# Energy dispersion and angular aberration of a hemispherical analyser

## Problem

A hemispherical analyser records photoelectron survey scans of a wafer carrying a gate oxide. Its mean radius is $R_0=$ 100 mm and its pass energy is $E_0=$ 100 eV. The inner and outer electrodes have radii $R_a=$ 75 mm and $R_b=$ 125 mm. The entrance and exit slits are centred on $R_0$, and each has the full radial width $w=$ 2 mm.

**Conventions and premises**

- The field between the electrodes is that of concentric spheres, and it begins and ends sharply at the slit plane. The motion is non-relativistic.
- The potential energy is zero on the sphere $r=R_0$. The total energy of an electron is $E=E_0+\Delta E$, so $\Delta E$ is the deviation of its kinetic energy, referred to the potential at $R_0$, from the pass energy.
- $x_1$ and $x_2$ are the radial offsets $r-R_0$ at entrance and exit, positive outwards.
- $a$ is the angle, just inside the field, between the velocity and the perpendicular to the radius. It lies in the plane of the orbit and is positive outwards.
- The entrance slit is uniformly illuminated in $x_1$. Independently, $a$ is uniformly distributed between $-\alpha$ and $+\alpha$, with $\alpha=$ 0.07 rad.

**Tasks**

(a) Find the electrode potentials relative to the sphere $r=R_0$.

(b) Derive the relation between $E$, the two radii and $a$ after a half turn. Reduce it to leading order.

(c) An electron enters with $x_1=$ 0.5 mm, $\Delta E=$ 0.5 eV and $a=$ 0.035 rad. Find $x_2$ from the leading-order formula and from the full orbit.

(d) Find the limits of the transmitted energy band, the energy of maximum transmission and the full width at half maximum (FWHM).

(e) A monoenergetic model line has an assumed kinetic energy $K=$ 950 eV before retardation. The scan varies the retardation energy $Q$ at fixed $E_0$, and the energy scale reads $K_n=Q+E_0$. Contact potentials are included in $Q$, and the illumination stays fixed during the scan. Where does the maximum appear?

(f) Which pass energy gives an FWHM of 0.5 eV with the same slits and angles?

## Solution

### (a) Electrode potentials

Between concentric spheres the potential energy has the form $C-k/r$. An electron of kinetic energy $E_0$ must travel on the circle $r=R_0$, so the inward force $k/R_0^2$ supplies the centripetal force:

$$\frac{k}{R_0^2}=\frac{mv^2}{R_0}=\frac{2E_0}{R_0}\quad\Rightarrow\quad k=2E_0R_0 .$$

The condition $U(R_0)=0$ fixes the constant:

$$U(r)=2E_0\left(1-\frac{R_0}{r}\right).$$

The electron has charge $-e$, so the potential is

$$V(r)=-\frac{U(r)}{e}=\frac{2E_0}{e}\left(\frac{R_0}{r}-1\right).$$

With $E_0/e=$ 100 V, the inner electrode is at

$$V(R_a)=2\,(100\ \mathrm{V})\left(\frac{100\ \mathrm{mm}}{75\ \mathrm{mm}}-1\right)=66.7\ \mathrm{V},$$

and the outer electrode is at

$$V(R_b)=2\,(100\ \mathrm{V})\left(\frac{100\ \mathrm{mm}}{125\ \mathrm{mm}}-1\right)=−40\ \mathrm{V}.$$

### (b) The half-turn relation

The force is central, so the orbit lies in a plane through the centre and the angular momentum $L$ is conserved. With $\theta$ the polar angle in that plane, the orbit equation for an attractive force $k/r^2$ is

$$\frac{d^2}{d\theta^2}\left(\frac1r\right)+\frac1r=\frac{mk}{L^2}.$$

Its general solution is

$$\frac1r=\frac{mk}{L^2}+A\cos\theta+B\sin\theta .$$

Let the electron enter at $\theta=0$ with radius $r_1$ and leave at $\theta=\pi$ with radius $r_2$. The sine vanishes at both places and the cosine changes sign. Adding the two values of $1/r$ therefore removes $A$ and $B$:

$$\frac1{r_1}+\frac1{r_2}=\frac{2mk}{L^2}.$$

The kinetic energy just inside the field is $T_1=E-U(r_1)$. The velocity component perpendicular to the radius is $v_1\cos a$, so

$$L^2=m^2v_1^2r_1^2\cos^2a=2mT_1r_1^2\cos^2a .$$

Inserting this and $k=2E_0R_0$ gives

$$\frac1{r_1}+\frac1{r_2}=\frac{2E_0R_0}{T_1r_1^2\cos^2a}. \tag{1}$$

Solving (1) for the kinetic energy gives

$$T_1=\frac{2E_0R_0\,r_2}{r_1(r_1+r_2)\cos^2a}.$$

Now add $U(r_1)=2E_0(1-R_0/r_1)$ and write $1/\cos^2a=1+\tan^2a$. The terms without the tangent combine through

$$-\frac{1}{r_1}+\frac{r_2}{r_1(r_1+r_2)}=-\frac{1}{r_1+r_2},$$

which leaves

$$\frac{E}{E_0}=2-\frac{2R_0}{r_1+r_2}+\frac{2R_0r_2}{r_1(r_1+r_2)}\tan^2a . \tag{2}$$

Equation (2) follows from the stated premises without an expansion.

For the leading order, treat $x_1/R_0$, $x_2/R_0$, $\Delta E/E_0$ and $a^2$ as small quantities of the same order, and keep their first powers. Then

$$\frac{2R_0}{r_1+r_2}=\frac{2R_0}{2R_0+x_1+x_2}\simeq1-\frac{x_1+x_2}{2R_0},$$

while the last term of (2) becomes $a^2$. Hence

$$\frac{\Delta E}{E_0}=\frac{x_1+x_2}{2R_0}+a^2, \tag{3}$$

or, solved for the exit offset,

$$\boxed{x_2=-x_1+2R_0\frac{\Delta E}{E_0}-2R_0a^2}. \tag{4}$$

The three terms have separate meanings:

- The entrance slit is imaged with magnification $-1$.
- The dispersion is $dx_2/d(\Delta E)=2R_0/E_0=$ 2 mm/eV.
- No term linear in $a$ occurs, so the half turn focuses to first order in angle. The remaining aberration is quadratic and displaces the electron inwards for either sign of $a$.

### (c) One electron

The terms of (4) are:

- image term: $-x_1=$ −0.500 mm
- dispersion term: $2R_0\,\Delta E/E_0=$ 1 mm
- aberration term: $-2R_0a^2=$ −0.245 mm

Their sum is $x_2=$ 0.255 mm.

For the full orbit, $r_1=R_0+x_1=$ 100.5 mm. The kinetic energy just inside the field is

$$T_1=E_0+\Delta E-2E_0\left(1-\frac{R_0}{r_1}\right)=99.505\ \mathrm{eV}.$$

Equation (1) then gives

$$r_2=\left(\frac{2E_0R_0}{T_1r_1^2\cos^2a}-\frac1{r_1}\right)^{-1}=100.259\ \mathrm{mm},$$

so $x_2=$ 0.259 mm. The leading-order result differs from this by 0.0042 mm. Both offsets are smaller in magnitude than $w/2=$ 1 mm, so the electron passes the exit slit.

### (d) Transmitted band and resolution

**Limits of the band.** An electron passes if $|x_1|\le w/2$ and $|x_2|\le w/2$. In (3) the sum $x_1+x_2$ then ranges from $-w$ to $+w$, and $a^2$ ranges from 0 to $\alpha^2$. The limits are

$$\Delta E_{\min}=-\frac{E_0w}{2R_0},\qquad \Delta E_{\max}=\frac{E_0w}{2R_0}+E_0\alpha^2 .$$

Their values are −1 eV and 1.49 eV. The full width at the base is therefore

$$\Delta E_{\mathrm{base}}=E_0\left(\frac{w}{R_0}+\alpha^2\right)=2.49\ \mathrm{eV}.$$

As a check, put the corresponding slit edges into (2). The inner edges with $a=0$ give $\Delta E=$ −1.010 eV, and the outer edges with $a=\alpha$ give $\Delta E=$ 1.477 eV.

**Transmission function.** At fixed $\Delta E$ and $a$, equation (4) maps the illuminated interval of width $w$ onto an interval of the same width, displaced by $s=2R_0(\Delta E/E_0-a^2)$. The fraction that overlaps the exit slit is

$$\Lambda(s/w)=\max(0,\,1-|s|/w).$$

Define the energy unit $\varepsilon$ and two dimensionless quantities:

$$\varepsilon=\frac{E_0w}{2R_0},\qquad u=\frac{\Delta E}{\varepsilon},\qquad \beta=\frac{2R_0\alpha^2}{w}.$$

With $t=|a|/\alpha$, the displacement is $s/w=u-\beta t^2$. The average over the uniform distribution of angles is

$$T(u)=\int_0^1\Lambda(u-\beta t^2)\,dt .$$

Here $\varepsilon=$ 1 eV and $\beta=$ 0.490.

**Maximum.** For $0\le u\le\beta\le1$ the argument of $\Lambda$ lies between $-1$ and 1. The integrand is then $1-|u-\beta t^2|$, whose modulus changes branch at $t=\sqrt{u/\beta}$. Integrating the two parts gives

$$T(u)=1-\frac{\beta}{3}+u-\frac{4u^{3/2}}{3\sqrt\beta},\qquad \frac{dT}{du}=1-2\sqrt{\frac u\beta}.$$

The derivative is positive below $u=\beta/4$ and negative above it. For $u<0$ every argument of $\Lambda$ is negative, so $T$ does not decrease with $u$. For $u>\beta$ every argument is positive, so $T$ does not increase. The maximum over all energies is therefore at

$$u_0=\frac\beta4,\qquad T(u_0)=1-\frac\beta4 .$$

In energy this is

$$\Delta E_0=\varepsilon u_0=\frac{E_0\alpha^2}{4}=0.122\ \mathrm{eV}.$$

**Half-height points.** On the two flanks the modulus has a fixed sign throughout the integral:

$$T=1+u-\frac\beta3\quad(\beta-1\le u\le0),$$

$$T=1-u+\frac\beta3\quad(\beta\le u\le1).$$

Setting each expression equal to $\tfrac12(1-\beta/4)$ gives

$$u_-=-\frac12+\frac{5\beta}{24},\qquad u_+=\frac12+\frac{11\beta}{24}.$$

These points must lie on the flanks where the expressions hold:

- $u_-\ge\beta-1$ requires $\beta\le12/19$.
- $u_-\le0$ requires $\beta\le12/5$.
- $u_+\ge\beta$ requires $\beta\le12/13$.
- $u_+\le1$ requires $\beta\le12/11$.

The first condition is the strictest, and $\beta=$ 0.490 satisfies it. The difference $u_+-u_-=1+\beta/4$, multiplied by $\varepsilon$, gives

$$\boxed{\Delta E_{\mathrm{FWHM}}=E_0\left(\frac{w}{2R_0}+\frac{\alpha^2}{4}\right)}\qquad\left(\alpha^2\le\frac{12}{19}\,\frac{w}{2R_0}\right). \tag{5}$$

The slit contribution is

$$\frac{E_0w}{2R_0}=\frac{(100\ \mathrm{eV})(2\ \mathrm{mm})}{2\,(100\ \mathrm{mm})}=1\ \mathrm{eV}.$$

The angular contribution is $E_0\alpha^2/4=$ 0.122 eV. Therefore

$$\Delta E_{\mathrm{FWHM}}=1.123\ \mathrm{eV}.$$

The two contributions add linearly under the stated illumination. The angular term equals the shift of the maximum found above.

Compared with the symmetric triangle for electrons entering at $a=0$, the transmission function for angles up to $\alpha=$ 0.07 rad has a lower, rounded maximum displaced to higher energy, and its band extends further on that side. Both curves are drawn against $\Delta E$ for $E_0=$ 100 eV, $R_0=$ 100 mm and $w=$ 2 mm. The horizontal line marks half the maximum of the rounded curve and cuts that curve at the two points whose separation is the FWHM.

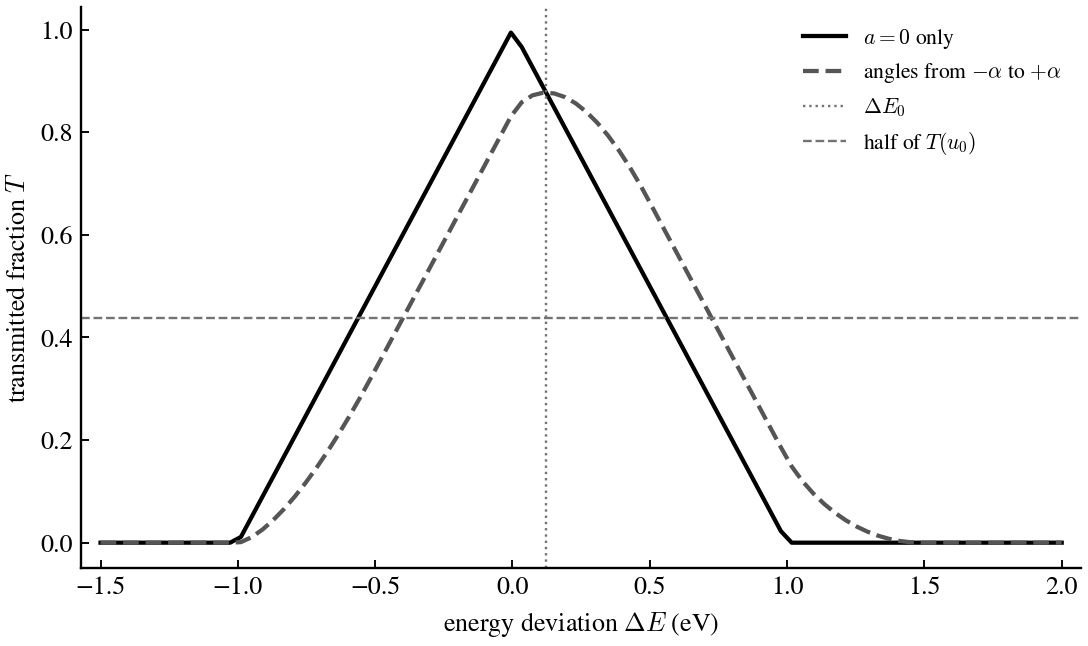

### (e) Position of the line in the scan

After retardation the electron enters with $E=K-Q$. Hence

$$\Delta E=K-Q-E_0=K-K_n .$$

The recorded signal is largest when $\Delta E=E_0\alpha^2/4$, which gives

$$K_n=K-\frac{E_0\alpha^2}{4}=950\ \mathrm{eV}-0.122\ \mathrm{eV}=949.88\ \mathrm{eV}.$$

The reading lies below the kinetic energy of the line. Because $K_n=K-\Delta E$, the recorded profile is the mirror image of $T$. Measured from its maximum, the half-height point towards low readings is at the distance

$$\varepsilon(u_+-u_0)=\varepsilon\left(\frac12+\frac{5\beta}{24}\right)=0.602\ \mathrm{eV},$$

and the one towards high readings is at

$$\varepsilon(u_0-u_-)=\varepsilon\left(\frac12+\frac{\beta}{24}\right)=0.520\ \mathrm{eV}.$$

The line is thus broader on the side of low kinetic-energy readings.

### (f) Pass energy for a smaller width

The parameter $\beta$ does not contain $E_0$, so the condition for (5) remains satisfied when the pass energy changes. Solving (5) for the pass energy gives

$$E_0'=\frac{\Delta E_{\mathrm{FWHM}}'}{w/(2R_0)+\alpha^2/4}=\frac{0.5\ \mathrm{eV}}{0.01123}=44.5\ \mathrm{eV}.$$

The electrode potentials of part (a) are proportional to the pass energy. They become 29.7 V on the inner electrode and −17.8 V on the outer electrode.